Dear colleague,

The three readings below determine the height and range of the non-local part of a model aluminium pseudopotential, with one reading to spare. Two of them differ by the error of the Kleinman–Bylander (KB) form, so I derive that error first.

**The separable form**

Let $V_s(r)$ and $V_p(r)$ be the real s and p pseudopotentials. We take p as local, so that every channel with $l\ge1$ feels $V_p$. The semilocal Hamiltonian is

$$H=T+V_p+U,\qquad U=\Delta V(r)\,P_0,\qquad \Delta V=V_s-V_p,$$

with $T$ the kinetic energy and $P_0$ the projector on $l=0$. The reference state $\phi$ is the nodeless eigenfunction of $H$ that represents 3s, and we require $\langle\phi|U|\phi\rangle\ne0$. The KB form has one term for each non-local $lm$, hence a single term here:

$$V_{\rm KB}=\frac{U|\phi\rangle\langle\phi|U}{\langle\phi|U|\phi\rangle}.$$

It is Hermitian because $U$ is Hermitian and the denominator is real. It is independent of normalisation, since $\phi\to c\phi$ multiplies numerator and denominator by $|c|^2$. Acting on $\phi$ cancels the denominator:

$$V_{\rm KB}\,\phi=U\phi .$$

Replacing $U$ by $V_{\rm KB}$ therefore leaves $\phi$ an eigenfunction with the same eigenvalue.

Now take $\psi=\phi+\chi$. The Hermitian operator $U-V_{\rm KB}$ annihilates $\phi$ on either side, so the terms linear in $\chi$ vanish and the error is of second order:

$$\langle\psi|U-V_{\rm KB}|\psi\rangle=\langle\chi|U|\chi\rangle-\frac{|\langle\chi|U|\phi\rangle|^2}{\langle\phi|U|\phi\rangle}.\tag{1}$$

**Model and readings**

I assume $\Delta V=Ae^{-\beta r^2}$, with unknown positive $A$ and $\beta$, and normalised s orbitals

$$g_\alpha(r)=(\alpha/\pi)^{3/4}e^{-\alpha r^2/2}.$$

The reference is $\phi=g_\alpha$ with an assumed $\alpha=0.7$ Å⁻². Your test orbital is the more compact $\psi=g_\gamma$ with $\gamma=1.4$ Å⁻². The inferred parameters belong to this model, not to real aluminium.

The readings are made up for the exercise and rounded as a calculation would report them. Each has an independent standard error $\sigma=0.001$ eV; $\alpha$ and $\gamma$ carry none.

| Reading | Meaning | Value (eV) |
|---|---|---|
| $D$ | $\langle\phi\vert U\vert\phi\rangle$ | 2.683 |
| $S$ | $\langle\psi\vert U\vert\psi\rangle$ | 5.774 |
| $K$ | $\langle\psi\vert V_{\rm KB}\vert\psi\rangle$ | 5.702 |

A KB reading on $\phi$ would measure $D$ again.

**Inverting the KB error**

The Gaussian integral is

$$M=\langle g_\alpha|U|g_\gamma\rangle=\frac{A\,(\alpha\gamma)^{3/4}}{[\beta+(\alpha+\gamma)/2]^{3/2}}.$$

Its diagonal cases and the definition of $V_{\rm KB}$ give

$$D=A\Big(\frac{\alpha}{\beta+\alpha}\Big)^{3/2},\qquad S=A\Big(\frac{\gamma}{\beta+\gamma}\Big)^{3/2},\qquad K=\frac{M^2}{D}.$$

Put $W=2\beta+\alpha+\gamma$ and $u=(\gamma-\alpha)/W$. Since $4(\beta+\alpha)(\beta+\gamma)=W^2(1-u^2)$, the height cancels in the ratio

$$\frac KS=(1-u^2)^{3/2}.\tag{2}$$

Thus $S-K=\tfrac32Su^2+O(u^4)$, the second-order law (1) with $\chi=g_\gamma-g_\alpha$.

As $\beta$ runs from zero to infinity, $K/S$ rises monotonically from $[4\alpha\gamma/(\alpha+\gamma)^2]^{3/2}=0.838$ to 1. Your ratio, 0.9875, lies in this interval, so the solution is unique:

$$u=\sqrt{1-(K/S)^{2/3}},\qquad \beta=\frac12\Big(\frac{\gamma-\alpha}{u}-\alpha-\gamma\Big),\qquad A=S\Big(1+\frac\beta\gamma\Big)^{3/2}.$$

It gives $u=0.0913$, $\beta=2.78$ Å⁻² and $A=29.8$ eV.

**How the errors carry through**

I work to first order in the reading errors, denoted by $\delta$. Equation (2) gives $\delta\ln(K/S)=-3u\,\delta u/(1-u^2)$, and $\delta u=-2u\,\delta\beta/W$. Hence

$$\delta\beta=G\Big(\frac{\delta K}{K}-\frac{\delta S}{S}\Big),\qquad G=\frac{W(1-u^2)}{6u^2},$$

$$\frac{\delta A}{A}=\frac{\delta S}{S}+h\,\delta\beta,\qquad h=\frac{3}{2(\beta+\gamma)}.\tag{3}$$

Collecting the terms in $\delta S$ and $\delta K$ and adding them in quadrature,

$$\sigma_\beta=G\sigma\sqrt{\frac1{S^2}+\frac1{K^2}},\qquad \frac{\sigma_A}{A}=\sigma\sqrt{\frac{(1-hG)^2}{S^2}+\frac{(hG)^2}{K^2}}.$$

With $G=152$ Å⁻² and $hG=54.5$, the errors are $\sigma_\beta=0.04$ Å⁻² and $\sigma_A=0.4$ eV. The range $b=\beta^{-1/2}$ has error $b\sigma_\beta/(2\beta)$, so $b=0.599\pm0.004$ Å.

As $\gamma\to\alpha$, $G$ behaves as $4(\beta+\alpha)^3/[3(\gamma-\alpha)^2]$. Because the KB form is exact on the reference state, $\sigma_\beta$ diverges as $(\gamma-\alpha)^{-2}$ at fixed $\sigma$.

**Using the spare reading**

The semilocal pair $D$, $S$ gives a second estimate, marked by primes:

$$t=\frac\alpha\gamma\Big(\frac SD\Big)^{2/3}=\frac{\beta'+\alpha}{\beta'+\gamma},\qquad \beta'=\frac{t\gamma-\alpha}{1-t},\qquad A'=S\Big(1+\frac{\beta'}{\gamma}\Big)^{3/2}.$$

Differentiating $\ln(S/D)$ gives

$$\frac{\delta S}{S}-\frac{\delta D}{D}=k\,\delta\beta',\qquad k=\frac{3(\gamma-\alpha)}{2(\beta'+\alpha)(\beta'+\gamma)}.$$

With (3), and $h'$ the value of $h$ at $\beta'$,

$$\sigma_{\beta'}=\frac\sigma k\sqrt{\frac1{S^2}+\frac1{D^2}},\qquad \frac{\sigma_{A'}}{A'}=\sigma\sqrt{\frac{(1+h'/k)^2}{S^2}+\frac{(h'/k)^2}{D^2}}.$$

Here the error diverges as $(\gamma-\alpha)^{-1}$, because $S-D$ is of first order in $\chi$. Your readings yield

$$\beta'=(2.803\pm0.006)\ \text{Å}^{-2},\qquad A'=(30.03\pm0.06)\ \text{eV}.$$

The error of the exponent is smaller by a factor of 6.5, so of the two pairs you should take $D$ and $S$ for the parameters and keep $K$ as the check. With $\beta'$, equation (2) predicts a KB error $S-K=71.3$ meV on the test orbital, which differs from your 72 meV by less than $\sigma$.

The plot below shows how the first-order errors $\sigma_\beta$ and $\sigma_{\beta'}$ would change with the test orbital, for the potential fixed at $A'$ and $\beta'$, with $\alpha=0.7$ Å⁻² and $\sigma=0.001$ eV. As $\gamma$ approaches $\alpha$, the error from $S$ and $K$ grows as $(\gamma-\alpha)^{-2}$ and that from $D$ and $S$ only as $(\gamma-\alpha)^{-1}$. The semilocal pair is the more precise over the whole range shown, though its advantage shrinks for orbitals more compact than yours, which is marked at $\gamma-\alpha=0.7$ Å⁻².

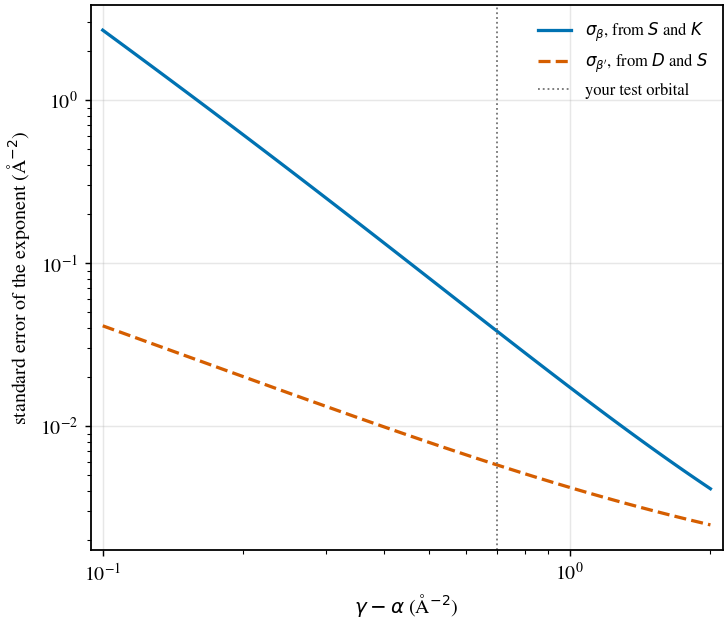

